Problem 1. Newton's equations without parameters

Lecturer: Take N identical classical particles of mass m in a periodic cube of side L, with volume V = L³ and number density ρ = N/V. They interact through the pair potential u(r) = εφ(r/σ), where ε is an energy, σ a length and φ a dimensionless function. The potential energy is

U = ½ Σ u(|rᵢ − rⱼ + Lν|),

summed over i, j and all integer vectors ν, leaving out i = j at ν = 0. We require φ to be smooth for r > 0 and such that this sum, its derivatives and the thermal averages exist. Initial states are drawn from the canonical distribution at temperature T, ⟨…⟩ is the average over it, and k is Boltzmann's constant. All systems that we compare have the same N. Find units in which m, ε and σ leave the equations of motion.

Solution.

Student: I can measure lengths in σ and energies in ε, but the potential offers me no time.

Lecturer: Leave the time unit τ open and let the equation fix it. Put rᵢ = σxᵢ, t = τs and U = εU*, so that U* is the sum of the φ terms in a box of side L* = L/σ. Newton's law m d²rᵢ/dt² = −∂U/∂rᵢ becomes

(mσ/τ²) d²xᵢ/ds² = −(ε/σ) ∂U*/∂xᵢ.

The two prefactors cancel if we choose

τ = σ(m/ε)^(1/2),   which leaves   d²xᵢ/ds² = −∂U*/∂xᵢ.   (1)

Student: You have just moved the parameters into the box and the initial conditions.

Lecturer: Then count what arrives there. Define

T* = kT/ε,   ρ* = ρσ³.

The box has L* = (N/ρ*)^(1/3). With reduced velocities vᵢ* = vᵢτ/σ, the kinetic energy of a particle is ½mvᵢ² = ½εvᵢ*², so the canonical weight is exp[−(½Σvᵢ*² + U*)/T*]. For a given φ, the five quantities m, ε, σ, T and ρ enter the reduced problem through the two numbers T* and ρ*.

Problem 2. Corresponding states

Lecturer: Show that the reduced pressure P* = Pσ³/ε is a function of T* and ρ* alone.

Solution.

Student: That cannot be right. The partition function contains the mass, through the thermal wavelength Λ = h/(2πmkT)^(1/2), with h Planck's constant.

Lecturer: Follow Λ through the calculation. Write rᵢ = Lqᵢ, with each qᵢ in the unit cube. The classical partition function is

Q = [V^N/(N! Λ^(3N))] ∫ exp(−U/kT) dq,

where dq covers all 3N scaled coordinates. The Helmholtz energy A = −kT ln Q splits into the ideal-gas part, from the bracket, and an excess part A_ex. Define

a = A_ex/(NkT) = −(1/N) ln ∫ exp(−U/kT) dq.   (2)

The exponent contains

U/kT = (1/T*) ½ Σ φ(L*|qᵢ − qⱼ + ν|),

so a = a(T*, ρ*). Now take P = −∂A/∂V at fixed N and T. The bracket contributes NkT/V, and Λ drops out because it does not depend on V. Since V ∂/∂V = −ρ* ∂/∂ρ*, the compressibility factor Z = PV/(NkT) and the reduced pressure are

Z = 1 + ρ* ∂a/∂ρ*,   P* = ρ*T* Z(T*, ρ*).   (3)

Student: So any two fluids at equal T* and ρ* have equal P*?

Lecturer: Any two that satisfy our premises with the same φ, because the function a is built from φ. That is the law of corresponding states. If the potential contains a second length, such as the radius at which you switch it off smoothly, the ratio of that length to σ is part of φ and has to agree as well.

Problem 3. One variable in place of two

Lecturer: Specialise to u = ε(σ/r)ⁿ with ε > 0. Distant images contribute to U like ∫ r^(2−n) dr, so we require n > 3. Show that a depends on a single variable, and relate the pressure to ⟨U⟩.

Solution.

Student: Temperature and density are independent controls. How can one of them disappear?

Lecturer: This potential contains ε and σ in the single product εσⁿ, and a compression multiplies every pair energy by the same factor. A suitable rise in temperature therefore restores every Boltzmann factor. Using (σ/L)ⁿ = (ρσ³/N)^(n/3), we have

U/kT = (X/N)^(n/3) · ½ Σ |qᵢ − qⱼ + ν|^(−n),

X = ρσ³(ε/kT)^(3/n).   (4)

The sum contains neither T nor ρ, so (2) gives a = a(X). The derivatives of X are ρ ∂X/∂ρ = X and T ∂X/∂T = −(3/n)X. With a′ = da/dX, equation (3) gives

Z − 1 = X a′(X).

Differentiating (2) with respect to T under the integral gives the energy:

⟨U⟩/(NkT) = −T ∂a/∂T = (3/n) X a′(X).

Eliminate X a′ between the two results:

PV − NkT = (n/3)⟨U⟩.   (5)

The excess entropy S_ex = (⟨U⟩ − A_ex)/T follows as S_ex/(Nk) = (3/n)X a′ − a, again a function of X.

Student: Then the pressure is constant along a line of constant X.

Lecturer: No. The dimensionless quantities a, Z, ⟨U⟩/(NkT) and S_ex/(Nk) are constant there. Along that line ρ ∝ T^(3/n), so ⟨U⟩ ∝ T and P = ρkTZ ∝ T^(1+3/n).

Problem 4. A check at low density

Student: You never evaluated a. I would like to see (4) and (5) come out of an integral that can be done.

Lecturer: Then compute the second virial coefficient B₂, defined by Z = 1 + B₂ρ + …, and the energy to first order in ρ. Take the limit of a large box.

Solution.

Lecturer: The virial expansion gives

B₂ = 2π ∫₀^∞ [1 − exp(−u/kT)] r² dr.

Integrate by parts. The boundary term vanishes for n > 3, and with u′ = du/dr there remains

B₂ = (2π/3) ∫₀^∞ (−u′/kT) exp(−u/kT) r³ dr.   (6)

Substitute w = u/kT, for which r³ = σ³(ε/kT)^(3/n) w^(−3/n). The integral becomes Euler's gamma function Γ:

B₂ρ = (2π/3) Γ(1 − 3/n) X.

Density and temperature have combined into X. For an assumed exponent n = 12, this reads Z = 1 + 2.567 X + ….

For the energy, the pair distribution function at lowest order in ρ is exp(−u/kT), so

⟨U⟩/N = 2πρ ∫₀^∞ u exp(−u/kT) r² dr.

Insert −ru′ = nu in (6). The same integral appears, and B₂ρ = (n/3)⟨U⟩/(NkT), which is (5) at first order.

Student: The Lennard-Jones function φ(x) = 4(x⁻¹² − x⁻⁶) is made of inverse powers too. Why should it need two variables?

Lecturer: Split its energy into the repulsive part U₁₂ and the negative, attractive part U₆. At fixed q they vary as V⁻⁴ and V⁻². Differentiating (2) with respect to V gives P = NkT/V − ⟨∂U/∂V⟩, with the derivative taken at fixed q, and therefore

PV − NkT = 4⟨U₁₂⟩ + 2⟨U₆⟩.

In the Boltzmann factor the two parts carry the coefficients ρ*⁴/T* and ρ*²/T*. Holding both fixed fixes ρ* and T* separately, so no line of states leaves the Boltzmann factor unchanged. Equation (3) still holds.

Problem 5. Diffusion

Lecturer: Define the self-diffusion coefficient by the Einstein relation

D = lim ⟨|Δrᵢ(t)|²⟩/(6t)   as t → ∞.

The displacement Δrᵢ is followed across the periodic boundaries and measured relative to the centre of mass of the system. The motion is Newtonian, and we assume that the limit exists and is positive. Find how D scales, first for general φ and then for the inverse power.

Solution.

Lecturer: Put Δrᵢ = σΔxᵢ and t = τs. By Problem 1, the limit D* of ⟨|Δxᵢ|²⟩/(6s) is fixed by T* and ρ*, so

D = (σ²/τ) D* = σ(ε/m)^(1/2) D*(T*, ρ*).   (7)

Student: Suppose the motion is chaotic. If I change the mass, the trajectories separate, and you are taking an infinite time.

Lecturer: We are comparing two copies of one reduced initial-value problem, whose solution is unique. Multiply the mass by a factor μ and divide all initial velocities by μ^(1/2). The particles then follow the same paths, with every time interval multiplied by μ^(1/2). This change of velocities also maps the Maxwell distribution of the light particles onto that of the heavy ones at the same T, so the averages correspond at every time.

For the inverse power, take the units from the state itself: the length ℓ = ρ^(−1/3), the energy kT and the time t₀ = ℓ(m/kT)^(1/2). With rᵢ = ℓyᵢ and t = t₀θ, the box has side N^(1/3) and U/kT = X^(n/3) Y, where

Y = ½ Σ |yᵢ − yⱼ + N^(1/3)ν|^(−n).

Because mℓ²/t₀² = kT, Newton's law becomes

d²yᵢ/dθ² = −X^(n/3) ∂Y/∂yᵢ.

Each component of dyᵢ/dθ starts from a Gaussian distribution of unit variance, and the positions start from the weight exp(−X^(n/3) Y). The whole problem is thus fixed by X, and for some function G

D = (ℓ²/t₀) G(X) = ρ^(−1/3) (kT/m)^(1/2) G(X).   (8)

Problem 6. CH₄ against CD₄ as point particles

Lecturer: Model each molecule as one classical particle, and assume that both have the same φ, with the assumed parameters σ = 0.37 nm and ε/k = 150 K. The atomic masses are 12 amu for C, 1.007825 amu for H and 2.014102 amu for deuterium. Index 1 denotes pure CH₄ and index 2 pure CD₄.

(a) Compare the pressures and diffusion coefficients at T = 180 K and ρ = 14 nm⁻³. For absolute values, use the made-up reading D* = 0.08 from a reduced run at this state.

(b) For the inverse power with n = 12, find the state of equal X at which CD₄ has the diffusion coefficient that CH₄ has in the state of part (a).

Solution.

Lecturer: The molecular masses are M₁ = 16.031 amu and M₂ = 20.056 amu, with the ratio μ = M₂/M₁ = 1.251. Both fluids have T* = 1.20 and ρ* = 0.709. By (3) their pressures are equal, and by (7) they share one D*. Their time units are τ₁ = 1.33 ps and τ₂ = 1.48 ps, so the reading converts to

D₁ = 8.26 × 10⁻⁹ m²/s,   D₂ = 7.38 × 10⁻⁹ m²/s.

Student: Those numbers rest on assumed parameters and a made-up reading.

Lecturer: They do, and they belong to the model. In the ratio, however, σ, ε and D* all cancel:

D₂/D₁ = (M₁/M₂)^(1/2) = 0.8940.   (9)

The model CD₄ diffuses 10.6 percent more slowly at every common T and ρ, whatever the shared φ.

Student: I want to run both fluids with a Langevin thermostat at the same friction rate. That treats them alike, so (9) should survive.

Lecturer: It adds a force −mγv and a random force whose components have the correlation 2mγkT δ(t − t′). In the units of (1), the friction rate is γτ and the noise strength is 2γτT*. You have introduced a third parameter, γτ, and equal γ makes it unequal. Test this on a lone free particle in the frame of the bath. Each velocity component has the autocorrelation (kT/m)exp(−γt), and its time integral gives D = kT/(mγ) by the Green–Kubo relation. Equal γ then yields the ratio M₁/M₂ = 0.7993. To keep the reduced problems identical, choose γ₂ = 0.8940 γ₁, which restores (9).

Student: For part (b) I would raise the temperature by the factor μ, so that the thermal speeds match.

Lecturer: Keeping X fixed also takes a compression, ρ ∝ T^(3/n), which shortens ℓ. Equation (8) then gives D ∝ T^(1/2 − 1/n) m^(−1/2). Setting D₂ = D₁ and using P ∝ T^(1+3/n) from Problem 3, we find

T₂/T₁ = μ^(n/(n−2)),   ρ₂/ρ₁ = μ^(3/(n−2)),   P₂/P₁ = μ^((n+3)/(n−2)).

Both states have X = 0.678. The model CD₄ must be at T₂ = 236 K and ρ₂ = 15.0 nm⁻³, where its pressure is 1.40 times that of the model CH₄.

The temperature T₂ of the model CD₄ is varied in the figure along the line X = 0.678 for n = 12, and its diffusion coefficient, density and pressure are divided by those of CH₄ held at 180 K and 14 nm⁻³. At the common temperature the densities and pressures agree, while D₂/D₁ = 0.8940 as in (9). The diffusion ratio reaches 1 at 236 K, by which point the density has risen by 7.0 percent and the pressure by 40 percent.

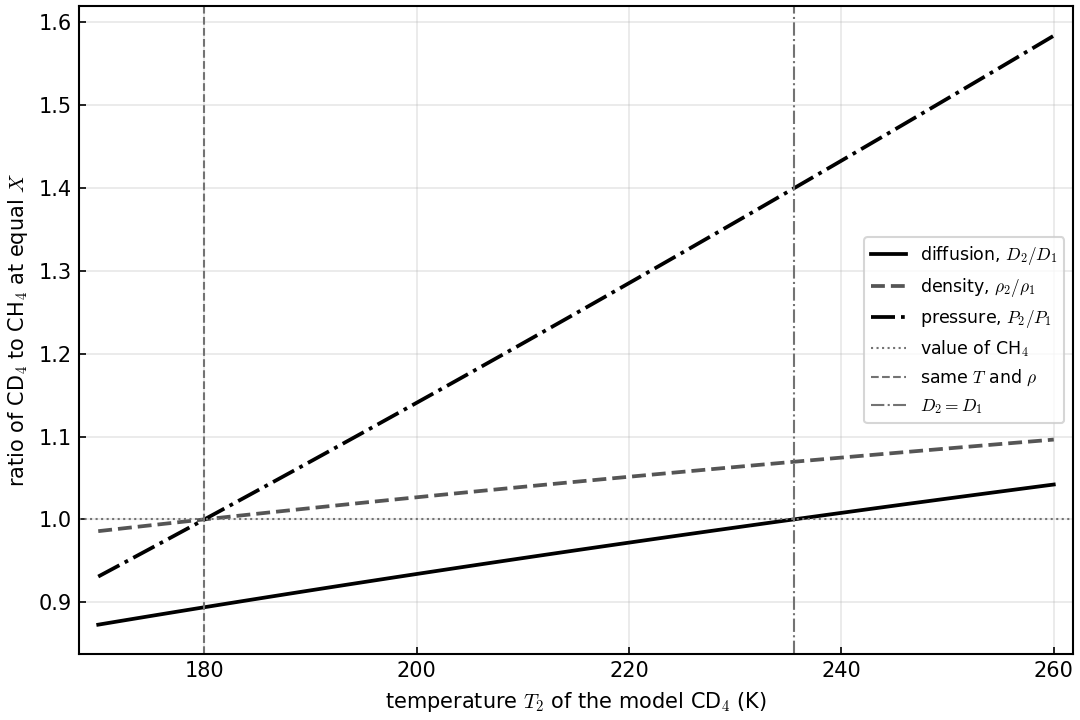

Problem 7. CH₄ against CD₄ as rigid molecules

Student: I still object to the point particle. All the extra mass sits on the outer atoms, and a molecule can rotate.

Lecturer: Then assume a rigid regular tetrahedron, with carbon at the centre and four atoms of mass mₒ at an assumed distance b = 0.11 nm. Let both fluids have the same potential energy, ε times a function of the atomic positions divided by σ. Decide which results of Problem 6(a) still follow.

Solution.

Lecturer: Put the outer atoms at b/√3 times (1, 1, 1), (1, −1, −1), (−1, 1, −1) and (−1, −1, 1). The products of inertia cancel, and each atom lies at a squared distance 2b²/3 from each coordinate axis. The moment of inertia about any axis through the centre is therefore

I = (8/3) mₒb².

For such a spherical top, the angular velocity ω obeys I dω/dt = K, where K is the torque. Translation again gives (1), with τ = σ(M/ε)^(1/2) for molecular mass M. With ω* = ωτ, rotation gives

I* dω*/ds = K/ε,   I* = I/(Mσ²).

The integrals over linear and angular momenta in the partition function are Gaussian and depend neither on the configuration nor on V. The two fluids thus keep equal pressures and equal distributions of positions and orientations at equal T and ρ.

Student: Then let me absorb I* by choosing another time unit.

Lecturer: You have one time unit and two equations. Translation asks you to stretch time by (M₂/M₁)^(1/2) = 1.119, and rotation by (I₂/I₁)^(1/2) = 1.414. The mismatch remains in I₁* = 0.0148 and I₂* = 0.0237, which differ by a factor of 1.60. The reduced diffusion coefficient of the molecular centres now has I* as a third argument, and

D₂/D₁ = (M₁/M₂)^(1/2) · D*(T*, ρ*, I₂*)/D*(T*, ρ*, I₁*).   (10)

Student: And if every atom became heavier by the same factor?

Lecturer: Then I* would be unchanged and the last quotient in (10) would be 1. That would take a carbon mass of 23.98 amu in the deuterated molecule. For CH₄ against CD₄ the carbon mass is the same, so scaling leaves that quotient undetermined. If the potential does not depend on orientation, the torque vanishes, translation decouples from I*, and the quotient is 1 again.

With a shared potential and at equal T and ρ, both classical models therefore give equal pressures. The point-particle model gives D(CD₄)/D(CH₄) = 0.8940. In the rigid model, any departure from that value measures how the reduced moment of inertia affects translational diffusion.